Dear Marta,

Your four-way LDMOS transmitter keeps working when a module dies, but it loses more output than the dead module used to contribute. With $N$ equal in-phase modules and $m$ of them failed, the output and the heat in the isolation resistors are

$$\frac{P_{\rm out}(m)}{P_{\rm out}(0)}=\left(\frac{N-m}{N}\right)^2,\qquad \frac{P_{\rm iso}(m)}{P_{\rm surv}(m)}=\frac{m}{N}.$$

Here $P_{\rm surv}$ is the power that the surviving modules deliver into the combiner. The first formula holds for $0\le m\le N$. The second needs at least one survivor. I derive both twice: first from waves and passivity, without choosing a circuit, then from the currents and voltages of one particular circuit.

## Conventions and shared premises

All quantities refer to the steady state at one carrier frequency, with time dependence $e^{j\omega t}$ and rms phasors. A voltage $V$ and a current $I$ entering a port carry the power ${\rm Re}(VI^*)$ into it. The real reference impedance is $Z_0$. Ports $1,\dots,N$ take the modules, and port 0 feeds a load $Z_0$.

"Matched and isolated" means that, with this load in place, a wave sent into any module port produces no wave coming out of that port or of any other module port. "Lossless" means that equal in-phase drive reaches the load without loss, and that the isolation resistors are the combiner's sole dissipative elements. It does not mean zero dissipation for every drive; the second formula above gives heat as soon as some but not all modules have failed.

The modules obey two premises:

- A working module's output is fixed by its drive, its supply and the load it sees at the carrier. Drive and supply stay unchanged when a neighbour fails. Into $Z_0$ each working module delivers the same power $P_1$ with the same phase.
- A failed module generates nothing at the carrier. Its output port is passive but may have any impedance, including a short or an open circuit.

With all modules working, the output is therefore $P_{\rm out}(0)=NP_1$.

## First derivation: waves and passivity

Let $a_k$ be the wave entering the combiner at port $k$ and $b_k$ the wave leaving it there. They are normalised so that $|a_k|^2$ and $|b_k|^2$ are powers. The matched load sends nothing back, so $a_0=0$. Linearity, match and isolation then give

$$b_0=\sum_{k=1}^{N}t_k a_k,\qquad b_k=0\quad(k=1,\dots,N).$$

The transfer coefficients $t_k$ are still unknown. I do not assume that they are equal; that follows from energy.

**Step 1: a bound from passivity.** A passive combiner cannot deliver more power than it receives. For every choice of input waves,

$$\left|\sum_k t_k a_k\right|^2\le\sum_k|a_k|^2.$$

Choose $a_k=t_k^*$, in units of the square root of power, and write $T=\sum_k|t_k|^2$. The inequality becomes $T^2\le T$, hence $T\le1$.

**Step 2: a condition from the healthy state.** With all inputs equal to $a$, the full power $N|a|^2$ reaches the load. Therefore

$$\left|\sum_k t_k\right|^2=N.$$

The mean coefficient $\bar t=\frac1N\sum_k t_k$ thus has $|\bar t|^2=1/N$.

**Step 3: the coefficients are equal.** Expanding the squared deviations from the mean gives

$$\sum_k|t_k-\bar t|^2=\sum_k|t_k|^2-N|\bar t|^2=T-1\le0.$$

The left side is a sum of squares and cannot be negative, so every term vanishes. All coefficients are the same:

$$t_k=\frac{e^{-j\varphi}}{\sqrt N},$$

with one common phase $\varphi$. A combiner that loses nothing in the healthy state must weight all its inputs equally, whatever its layout.

**Step 4: the failed ports.** No wave leaves the combiner at a module port, so a failed module receives nothing. Being passive, it cannot send back more power than it receives. Its wave is therefore $a_k=0$, whether its output has become a short, an open circuit or anything between.

**Step 5: the surviving ports.** A survivor also receives no wave from the combiner, exactly as before the failure. It still sees $Z_0$, and by the first module premise it still sends the same wave $a$, with $|a|^2=P_1$.

**Step 6: the output.** There are $N-m$ equal waves left, so

$$b_0=\frac{e^{-j\varphi}}{\sqrt N}(N-m)a,\qquad P_{\rm out}(m)=\frac{(N-m)^2}{N}P_1.$$

Division by $P_{\rm out}(0)=NP_1$ gives the square law.

**Step 7: the heat.** The survivors deliver $P_{\rm surv}=(N-m)P_1$. No power leaves at the module ports, so whatever does not reach the load is dissipated inside:

$$P_{\rm iso}=(N-m)P_1-\frac{(N-m)^2}{N}P_1=\frac{m(N-m)}{N}P_1.$$

By the meaning of "lossless" fixed above, this heat appears in the isolation resistors. Dividing by $P_{\rm surv}$ gives $m/N$. This completes the first derivation.

The square has a simple reading. One factor $(N-m)/N$ is the fraction of the module power that is still generated. The other is the fraction of the surviving power that still reaches the load.

The output falls faster than the power $P_{\rm surv}$ that the survivors deliver: both are plotted against the failed fraction $m/N$, as fractions of $P_{\rm out}(0)$, with $P_1$ held fixed and the survivors in phase. The vertical gap between the curves is the heat in the isolation resistors, and it is widest when half the modules have failed. The points mark the output for the possible numbers of failures among your four modules.

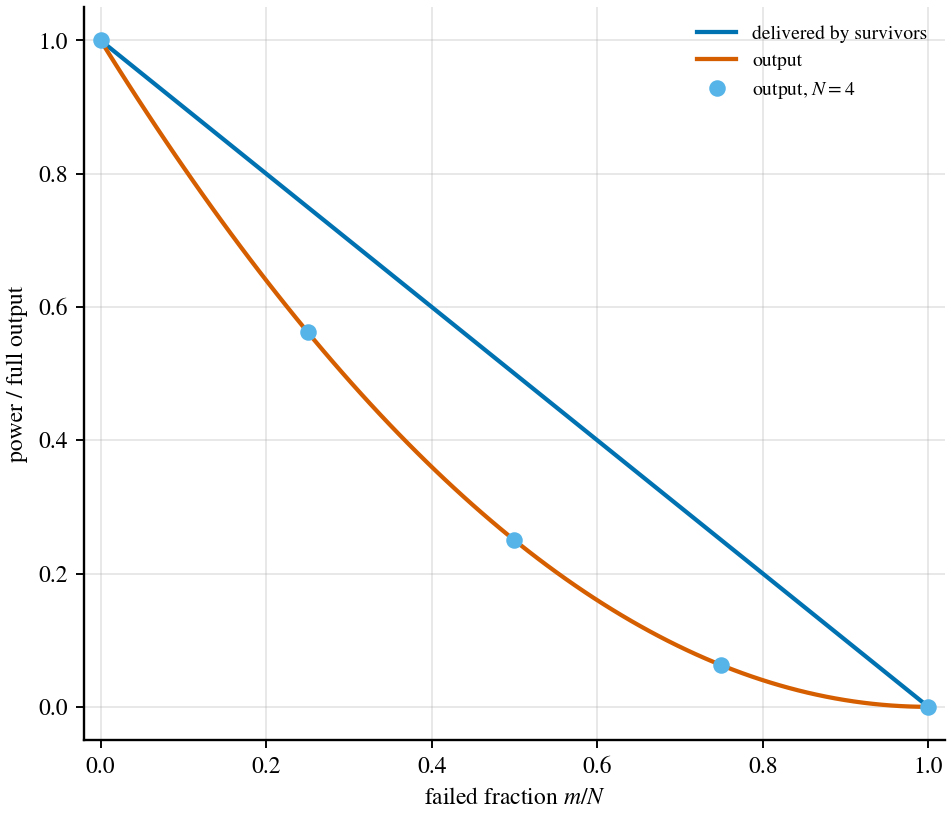

For your transmitter $N=4$. I take an assumed module power of 200 W, so the numbers below belong to this model and not to a measured device.

| Failed modules | Output / full output | Output (W) | Drop (dB) | Resistor heat (W) |
|---:|---:|---:|---:|---:|
| 0 | 1 | 800.0 | 0 | 0 |
| 1 | 9/16 | 450.0 | 2.50 | 150.0 |
| 2 | 1/4 | 200.0 | 6.02 | 200.0 |
| 3 | 1/16 | 50.0 | 12.04 | 150.0 |

After one failure the output falls by 350.0 W. Of this, 200 W is no longer generated, and the other 150.0 W heats the resistors. The total heat is largest for two failures, because

$$m(N-m)=\frac{N^2}{4}-\left(m-\frac N2\right)^2.$$

## Second derivation: currents and voltages

Now forget the waves at the ports and take a definite circuit, the $N$-way Wilkinson combiner. From each module node $k$, a lossless quarter-wave line of characteristic impedance $Z_c$ runs to a common output node. The load $Z_0$ connects that node to ground. A resistor $R$ also runs from each module node to a floating star point. I leave $Z_c$ and $R$ open and let match and isolation determine them.

**Step 1: one line.** Let $x$ run from the module end to the output end. The voltage and current on the line are

$$V(x)=Ae^{-j\beta x}+Be^{j\beta x},\qquad Z_cI(x)=Ae^{-j\beta x}-Be^{j\beta x}.$$

At the module end, $V_k=A+B$ and $Z_cI_k^{\rm in}=A-B$. At the output end $\beta x=\pi/2$, so the exponentials are $-j$ and $j$. There the voltage is $V_0=-j(A-B)$, and the current flowing into the output node satisfies $Z_cI_k^{\rm end}=-j(A+B)$. Hence

$$I_k^{\rm in}=\frac{jV_0}{Z_c},\qquad I_k^{\rm end}=-\frac{jV_k}{Z_c}.$$

The current at each end is set by the voltage at the other end.

**Step 2: the output node.** The line currents add up to the load current $V_0/Z_0$. With the mean module voltage $\bar V=\frac1N\sum_kV_k$,

$$V_0=-\frac{jZ_0}{Z_c}\sum_kV_k=-\frac{jNZ_0}{Z_c}\bar V.$$

Each line therefore draws from its module node the current

$$I_k^{\rm in}=\frac{jV_0}{Z_c}=\frac{NZ_0}{Z_c^2}\bar V.$$

**Step 3: the star point.** No current leaves the floating star point, so its voltage $V_s$ obeys $\sum_k(V_k-V_s)/R=0$. This gives $V_s=\bar V$, and resistor $k$ carries the current $(V_k-\bar V)/R$.

**Step 4: match and isolation.** The total current entering the combiner at port $k$ is

$$I_k=\frac{NZ_0}{Z_c^2}\bar V+\frac{V_k-\bar V}{R}=\frac{V_k}{R}+\left(\frac{NZ_0}{Z_c^2}-\frac1R\right)\bar V.$$

The other modules enter through $\bar V$. Isolation requires the bracket to vanish, and match requires $R=Z_0$. Together they fix

$$R=Z_0,\qquad Z_c=\sqrt N\,Z_0,\qquad I_k=\frac{V_k}{Z_0}.$$

Every module now sees $Z_0$, whatever its neighbours do. For $N=4$ the lines have characteristic impedance $2Z_0$.

**Step 5: after the failures.** A survivor sees the same load as before and keeps its voltage $V$, with $|V|^2/Z_0=P_1$. At a failed port the power entering the combiner is ${\rm Re}(V_kI_k^*)=|V_k|^2/Z_0$, which cannot be negative. A passive failed module cannot supply positive power, so $V_k=0$. The mean voltage is

$$\bar V=\frac{N-m}{N}V.$$

**Step 6: the output.** With $Z_c=\sqrt N\,Z_0$, step 2 gives $V_0=-j\sqrt N\,\bar V$. Hence

$$P_{\rm out}(m)=\frac{|V_0|^2}{Z_0}=\frac{N|\bar V|^2}{Z_0}=\frac{(N-m)^2}{N}P_1.$$

For $m=0$ this is $NP_1$, and the ratio is again $((N-m)/N)^2$.

**Step 7: the heat, resistor by resistor.** In a surviving branch the voltage across the resistor is $V-\bar V=(m/N)V$. In a failed branch its magnitude is $|\bar V|=((N-m)/N)|V|$. The two kinds of resistor dissipate

$$P_{\rm s}=\left(\frac mN\right)^2P_1,\qquad P_{\rm f}=\left(\frac{N-m}{N}\right)^2P_1.$$

There are $N-m$ of the first kind and $m$ of the second. Their sum is

$$P_{\rm iso}=\frac{(N-m)m^2+m(N-m)^2}{N^2}P_1=\frac{m(N-m)}{N}P_1.$$

Dividing by $P_{\rm surv}=(N-m)P_1$ gives $m/N$. This time the heat came from the resistor voltages, not from a power balance. Adding it to the output recovers $(N-m)P_1$, which checks the calculation.

With one of your four modules dead, the resistor in its own branch takes 112.5 W, and each of the other three takes 12.5 W. With all modules working, all module nodes have the same voltage and no resistor carries current. Over all numbers of failures with at least one survivor, no star resistor takes more than $((N-1)/N)^2P_1$. A failed branch reaches this value at $m=1$, a surviving one at $m=N-1$.

## What each route assumes

Both routes need the shared premises: one carrier frequency, a matched load, equal in-phase survivors, unchanged drive and supply, and passive failed outputs. They differ in what they require of the combiner.

**The first route** requires linearity, passivity, match, isolation and lossless transfer in the healthy state. It needs neither a geometrical symmetry nor a circuit diagram, and it does not use reciprocity. In return it gives the total heat but not its distribution.

A second layout shows the difference. Suppose your four modules are combined in two pairs, and the two pair outputs are combined again, with identical lossless, matched, isolated two-way combiners at the three places. For input waves $a_1$ and $a_2$, such a combiner delivers $|a_1+a_2|^2/2$, and its resistor takes the rest:

$$|a_1|^2+|a_2|^2-\frac{|a_1+a_2|^2}{2}=\frac{|a_1-a_2|^2}{2}.$$

The tree satisfies the premises of the first route, because each stage presents a match to the one before it and passes nothing to a neighbouring input, and because equal in-phase modules give equal in-phase pair outputs, so that no stage loses power in the healthy state. The table therefore applies to it as well. The heat is distributed differently:

- With one module dead, the resistor of its pair takes $P_1/2$, or 100.0 W. Apart from a common phase, the pair outputs are $\sqrt2\,a$ and $a/\sqrt2$, so the final resistor takes $P_1/4$, or 50.0 W.
- With both modules of one pair dead, the pair resistors take nothing. The final resistor takes all of $P_1$, or 200 W.
- With one module dead in each pair, each pair resistor takes $P_1/2$ and the final one takes nothing.

The last two cases have the same total heat and the same output. Resistor ratings must therefore come from the actual layout, not from the total.

**The second route** requires the star circuit itself: lossless lines a quarter wavelength long at the carrier, equal resistors and a floating star point. Passivity of the combiner and lossless transfer in the healthy state need not be postulated here, since the circuit elements supply them. In return you get every node voltage and the load on every resistor. The circuit has $t_k=-j/\sqrt N$, which is the form that the first route demands, with $\varphi=\pi/2$.

The second route also shows what isolation contributes. Remove the star resistors but keep $Z_c=\sqrt N\,Z_0$. Step 4 then leaves $I_k=\bar V/Z_0$ at every port, and the result depends on how a module fails:

- If a failed output is an open circuit, its current is zero. This forces $\bar V=0$, hence $V_0=0$, and the transmitter output vanishes after a single failure.
- If the $m$ failed outputs are short circuits, each survivor sees $V/I_k=NZ_0/(N-m)$. For one failure among four this is $4Z_0/3$. The survivors no longer work into $Z_0$, so their power cannot be taken as $P_1$.

With the resistors in place, both kinds of failure give the same output.

**Equal phase among the survivors** enters both routes at the step where their contributions are added. Without it, the wave formula becomes

$$P_{\rm out}=\frac1N\left|\sum_{\rm survivors}a_k\right|^2.$$

Suppose one of your four modules is dead and one of the three survivors is off by a phase $\delta$, at unchanged power. Then

$$\frac{P_{\rm out}}{P_{\rm out}(0)}=\frac{|2+e^{j\delta}|^2}{16}=\frac{5+4\cos\delta}{16}.$$

For an assumed error of 20 degrees the output is 437.9 W instead of 450.0 W. The difference goes into the isolation resistors, since the three survivors still deliver $3P_1$. If your measured output after one failure lies below 9/16 of the full value, check the survivors' phases and powers, and the match and isolation at the combiner ports.